Dear colleague,

The square law for the minimum current of your ambipolar transistor assumes that there are no thermal carriers. Here is the first correction when they are kept.

I model your gapped bilayer graphene by two mirror-image parabolic bands of mass m, assumed fourfold degenerate, with a fixed, uniform gap Eg. Each band has quantum capacitance Cq = 2e²m/(πħ²). The two gate capacitances per area sum to Cg, and Vg is the capacitance-weighted mean gate voltage. The channel, of width W and length L, has local electrostatics, ideal contacts and no residual carriers. Electrons and holes share a constant mobility u and one local Fermi level, whose voltage V runs from 0 at the source to Vd at the drain.

Let eφ be the Fermi level's height above midgap, a = Eg/(2e) and θ = kT/e. The electron and hole charges per area have magnitudes

Qn(φ) = Cq θ ln[1 + exp((φ − a)/θ)],  Qp(φ) = Qn(−φ).

With V0 the neutrality voltage, electrostatics and current continuity give

Vg − V0 − V = φ + (Qn − Qp)/Cg,  (1)

I = (uW/L) ∫ (Qn + Qp) dV, from 0 to Vd.  (2)

The assumption enters when Qn is replaced by its zero-temperature limit, Cq max(φ − a, 0). Then (1) gives thresholds Vn = V0 + a and Vp = V0 − a, and an effective gate capacitance C = Cq/(1 + r), where r = Cq/Cg. For Vd > Vn − Vp, with electrons at the source and holes at the drain,

I = uCW[(Vg − Vn)² + (Vd − Vg + Vp)²]/(2L).

Its minimum, at Vg = (Vd + Vn + Vp)/2, is

I0 = uCW(Vd − Vn + Vp)²/(4L).

Now keep T finite. The slope dI/dVg is proportional to Qn + Qp at the source minus its value at the drain. This sum is even in φ and grows with |φ|, while the right side of (1) is odd and increasing. Your minimum therefore stays at the same Vg, with φ = ±φs at the two ends. Changing variable in (2) and using the symmetry gives

Imin = (2uW/L) ∫ Qn [1 + (Qn′ − Qp′)/Cg] dφ, from −φs to φs,

where primes denote d/dφ. Take degenerate ends, s = φs − a ≫ θ, and drop terms exponentially small in s/θ. The three integrals become

∫ Qn dφ = Cq(s²/2 + π²θ²/6), by Sommerfeld's expansion,

∫ Qn Qn′ dφ = Cq²s²/2,

−∫ Qn Qp′ dφ = Cq²θ²J(g).

Here g = Eg/(kT), and J is the integral of ln[1 + exp(y)]/[1 + exp(y + g)] over all real y. Differentiating and integrating by parts gives dJ/dg = −g/[exp(g) − 1]. Since J vanishes at large g,

J(g) = ∫ t dt/[exp(t) − 1], from g to ∞.

To the same accuracy (1) gives s = (Vd − Vn + Vp)/[2(1 + r)], so the s² terms add up to I0. What remains is

ΔI = Imin − I0 = (2uWCq/L)(kT/e)²[π²/6 + rJ(g)].

This excess is positive and independent of Vd. Its first term comes from thermal smearing within each band, its second from electrons and holes coexisting.

For the size, I assume m = 0.04 electron masses, Eg = 20 meV, Cg = 0.02 F/m², u = 2000 cm²/(V s) and W/L = 0.1; the results are this model's. At Vd = 0.8 V they give r = 2.68, s = 106 mV and I0 = 44.3 μA.

At 77 K, where s/θ = 16.0, the correction is 0.206 μA, or 0.46% of I0. At 300 K, where s/θ = 4.10, it is 6.22 μA, or 14.0%, against 13.8% from solving (1) and (2) numerically. Coexisting electrons and holes supply 62% of ΔI at that temperature.

The plot below shows ΔI/I0 against temperature at Vd = 0.8 V, with the other parameters as above. Thermal smearing alone gives most of the excess at the cold end, but falls well short once kT is comparable to Eg and electrons and holes coexist. The full correction follows the numerical solution closely up to room temperature and overestimates it increasingly beyond, as the ends become less degenerate.

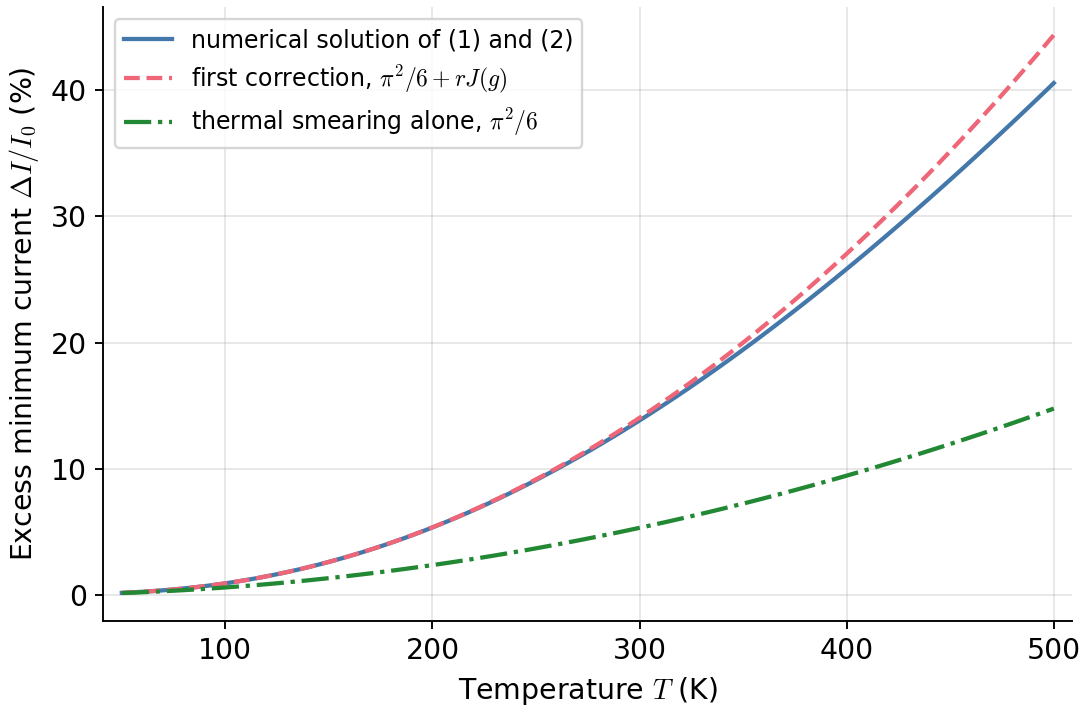

